## Appendix: Weakest-layer limit of a vertical nitride buffer

**Conventions and premises.** A buffer consists of plane layers $i=1,\dots,n$ between two equipotential contact planes. The axis $z$ points from the top contact into the stack, and all quantities depend on $z$ alone. Layer $i$ has thickness $t_i$, relative static permittivity $\varepsilon_i$ along $z$, and a uniform, field-independent polarisation $P_i$ along $z$, which contains the spontaneous and the piezoelectric part. The field is $F=-d\phi/dz$, and $V=\phi_{\rm top}-\phi_{\rm bottom}\ge 0$ is the electrostatic potential drop across the stack. The layers are insulating and free of space charge. Layer $i$ breaks down when $|F_i|$ reaches its critical field $E_i>0$, which is taken to be independent of the layer's thickness and of its neighbours.

### Problem 1: What "no interface charge" means

Find the condition that links the fields on the two sides of an interface, and state when $\varepsilon_iF_i$ is the same in all layers.

**Solution.** In layer $i$ the electric displacement is

$$D_i=\varepsilon_0\varepsilon_iF_i+P_i .$$

Without space charge $dD/dz=0$ inside a layer. Since $P_i$ is uniform, $F_i$ is uniform too. At the interface between layers $i$ and $i+1$, let $\sigma_i^{\rm f}$ be the sheet density of free and trapped charge. Gauss's law gives $D_{i+1}-D_i=\sigma_i^{\rm f}$, hence

$$\varepsilon_0\left(\varepsilon_{i+1}F_{i+1}-\varepsilon_iF_i\right)=\sigma_i^{\rm f}+P_i-P_{i+1}\equiv\sigma_i .$$

The quantity $\varepsilon_iF_i$ is therefore common to all layers exactly when every $\sigma_i$ vanishes. In a nitride stack this requires that free and trapped charge compensate the polarisation step, $\sigma_i^{\rm f}=P_{i+1}-P_i$. Setting $\sigma_i^{\rm f}=0$ is sufficient if the polarisations are equal. From here on $\sigma_i=0$ at every interface and at every voltage considered before breakdown, and

$$\varepsilon_iF_i=G\qquad\text{for all } i .$$

The scaled field $G$ has the unit of a field.

### Problem 2: Division of the voltage

Express the field in each layer by the total voltage $V$.

**Solution.** The voltage is the integral of the field over the stack:

$$V=\sum_jF_jt_j=G\sum_j\frac{t_j}{\varepsilon_j}=GS,\qquad S\equiv\sum_j\frac{t_j}{\varepsilon_j}.$$

The length $S$ is the thickness of a vacuum gap with the same capacitance per area as the stack. Solving for $G$ gives

$$F_i=\frac{V}{\varepsilon_iS}.$$

The layer with the lowest permittivity carries the highest field. The fraction of the voltage that falls across layer $i$ is

$$s_i=\frac{F_it_i}{V}=\frac{t_i/\varepsilon_i}{S},\qquad \sum_is_i=1 .$$

### Problem 3: First breakdown

The voltage is raised from zero. At which voltage does the first layer break down, and which layer is it?

**Solution.** By Problem 2, layer $i$ reaches its critical field at

$$V_i=\varepsilon_iE_i\,S .$$

The factor $S$ is common to all layers, so the smallest $V_i$ belongs to the smallest product $G_i\equiv\varepsilon_iE_i$. The first breakdown occurs at

$$\boxed{V_{\rm b}=G_*S=\min_i(\varepsilon_iE_i)\,\sum_j\frac{t_j}{\varepsilon_j}},\qquad G_*\equiv\min_iG_i .$$

The weakest layer, labelled $w$, is the one with $G_w=G_*$. The thicknesses do not enter its selection. Nor does the critical field decide by itself: a layer $i$ with $E_i>E_k$ still fails before layer $k$ if $\varepsilon_i/\varepsilon_k<E_k/E_i$.

### Problem 4: Comparison with the sum of separate limits

Taken separately, layer $j$ withstands the voltage $E_jt_j$. Compare $V_{\rm b}$ with the sum of these voltages.

**Solution.** Write $E_jt_j=G_jt_j/\varepsilon_j$ and subtract:

$$\sum_jE_jt_j-V_{\rm b}=\sum_j\frac{t_j}{\varepsilon_j}\left(G_j-G_*\right)\ge 0 .$$

Each term is non-negative because $G_*$ is the minimum. The sum of separate limits is thus an upper bound on $V_{\rm b}$. It is reached if and only if all layers share the same product $\varepsilon_jE_j$, in which case all of them arrive at their critical fields together.

### Problem 5: Thickening a layer and inserting one

(a) How does $V_{\rm b}$ change when an existing layer is thickened? (b) A further layer $x$ is inserted, again without net interface charge. When does it lower $V_{\rm b}$?

**Solution.** (a) The minimum $G_*$ does not depend on thickness, so

$$\frac{\partial V_{\rm b}}{\partial t_j}=\frac{G_*}{\varepsilon_j}.$$

This is the field in layer $j$ at the moment of first breakdown. For the weakest layer it equals $E_w$. For any other layer with $G_j>G_*$ it lies below $E_j$.

(b) If $G_x\ge G_*$, the minimum stays the same and $V_{\rm b}$ rises by $G_*t_x/\varepsilon_x$. If $G_x<G_*$, the inserted layer becomes the weakest, and the new limit is

$$V_{\rm b}'=G_x\left(S+\frac{t_x}{\varepsilon_x}\right)=G_xS+E_xt_x .$$

The change is

$$V_{\rm b}'-V_{\rm b}=E_xt_x-(G_*-G_x)S .$$

It is negative for thicknesses below the break-even value

$$t_x^0=\frac{(G_*-G_x)S}{E_x}.$$

A thin weak layer therefore lowers the limit of the entire stack, while a layer thicker than $t_x^0$ raises it.

### Problem 6: Does the rest of the stack survive?

There are at least two layers, and the weakest layer $w$ is unique. After its breakdown it acts as a short circuit with zero field, while the source holds the voltage at $V_{\rm b}$. The other layers remain insulating, with no net charge at the interfaces between them. If $w$ lies inside the stack, its two faces are at the same potential and carry no net charge in total. When does a second layer fail at once?

**Solution.** The faces of the shorted layer carry opposite charges, so the scaled field has the same value $G'$ on both sides of it. The remaining layers share the full voltage:

$$V_{\rm b}=G'\left(S-\frac{t_w}{\varepsilon_w}\right)=G'S(1-s_w)\quad\Rightarrow\quad G'=\frac{G_*}{1-s_w}.$$

Let $G_{(2)}$ be the smallest $G_i$ among the remaining layers. A second layer fails at the same voltage if $G'\ge G_{(2)}$, that is, if

$$s_w\ge 1-\frac{G_*}{G_{(2)}} .$$

The first breakdown spreads when the weakest layer had carried a sufficiently large share of the voltage.

### Problem 7: GaN buffer above a grounded plane on the AlN core

A model buffer on a polycrystalline AlN core substrate consists of a GaN layer on an AlN nucleation layer, both with the c axis along $z$. A grounded conducting plane separates the nucleation layer from the core, so the core carries no voltage. The critical fields in the table are assumed parameters of the model. The permittivities are compiled values for the direction along c (GaN: Ioffe Institute, 300 K; AlN: Feneberg 2013).

| Layer | $t$ (µm) | $\varepsilon$ | assumed $E$ (V/nm) | $\varepsilon E$ (V/nm) |
|---|---|---|---|---|
| GaN | 5 | 10.4 | 0.3 | 3.12 |
| AlN | 0.2 | 9.21 | 0.8 | 7.37 |

Find the first breakdown voltage, the fate of the second layer, and the GaN thickness that moves the limit to 2000 V.

**Solution.** The last column identifies GaN as the weakest layer. With

$$S=\frac{t_{\rm GaN}}{\varepsilon_{\rm GaN}}+\frac{t_{\rm AlN}}{\varepsilon_{\rm AlN}}$$

equal to 502 nm, the limit is

$$V_{\rm b}=\varepsilon_{\rm GaN}E_{\rm GaN}S ,$$

which gives 1568 V. At this voltage the field in the AlN layer is 0.339 V/nm, below its critical value. The sum of the separate limits is 1660 V. The difference of 92.2 V is the unused strength of the AlN layer.

The GaN layer carries the fraction 0.957 of the voltage. The threshold from Problem 6 is 0.577, so the AlN layer fails as well: once GaN is shorted, the field in AlN would be 7.84 V/nm.

For a required limit $V_{\rm t}$, solving $V_{\rm b}=V_{\rm t}$ for the GaN thickness gives

$$t_{\rm GaN}=\frac{V_{\rm t}}{E_{\rm GaN}}-\frac{\varepsilon_{\rm GaN}}{\varepsilon_{\rm AlN}}\,t_{\rm AlN}.$$

For 2000 V this is 6.44 µm. These voltages and thicknesses are results of the model with its assumed critical fields.

### Problem 8: The core as part of the insulating stack

The grounded plane is now moved to the back of the core, and no conducting plane remains above it. The core is 700 µm thick and is modelled as an isotropic insulator with an assumed relative permittivity of 9 and an assumed critical field of 0.015 V/nm. The premises of Problem 1 hold for the enlarged stack. Find the new limit and decide whether the epitaxial layers survive the first breakdown.

**Solution.** For the core, $\varepsilon_{\rm c}E_{\rm c}$ is 0.135 V/nm, lower than the products of both epitaxial layers. The core is the weakest layer, and Problem 5 applies with $x={\rm c}$. The break-even thickness

$$t_{\rm c}^0=\frac{(\varepsilon_{\rm GaN}E_{\rm GaN}-\varepsilon_{\rm c}E_{\rm c})S}{E_{\rm c}}$$

is 100 µm. The core is thicker than this, so its inclusion raises the limit, in spite of its low critical field. The new first breakdown voltage is

$$V_{\rm b}'=\varepsilon_{\rm c}E_{\rm c}\left(S+\frac{t_{\rm c}}{\varepsilon_{\rm c}}\right)=E_{\rm c}t_{\rm c}+\varepsilon_{\rm c}E_{\rm c}S ,$$

or 1.06 × 10⁴ V. Of this, 67.8 V falls across the two epitaxial layers together.

The limit with the core rises linearly with the core thickness and crosses the limit of the epitaxial layers alone at $t_{\rm c}^0$: a thinner core weakens the stack, a thicker one strengthens it. The plot shows $V_{\rm b}'$ against $t_{\rm c}$ for fixed layers of 5 µm GaN and 0.2 µm AlN, with the core's relative permittivity held at 9 and its critical field at 0.015 V/nm.

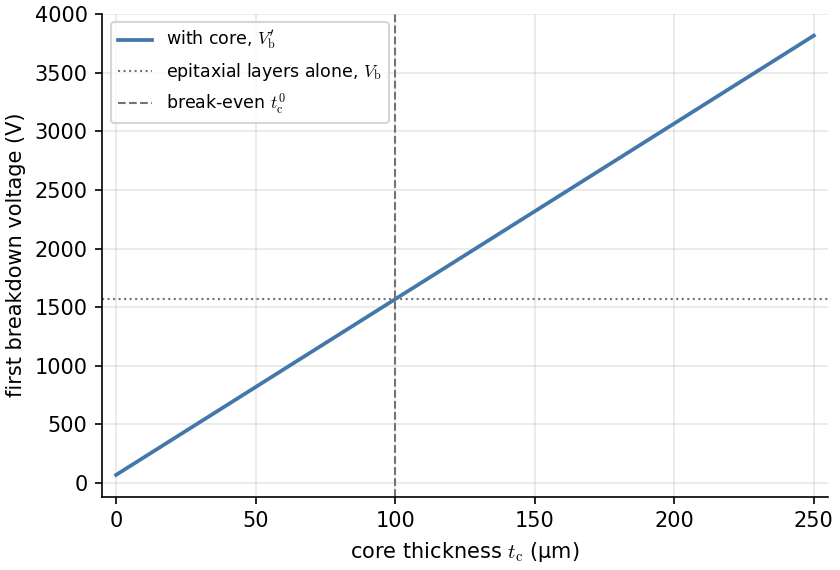

If the core then becomes a short circuit while the source holds the voltage, the epitaxial layers receive all of $V_{\rm b}'$. This exceeds their own limit $V_{\rm b}$ from Problem 7, so GaN breaks down. The AlN layer is left with the entire voltage, which also exceeds its separate limit $E_{\rm AlN}t_{\rm AlN}$. In this model the first breakdown of the core therefore leads to the breakdown of the complete stack.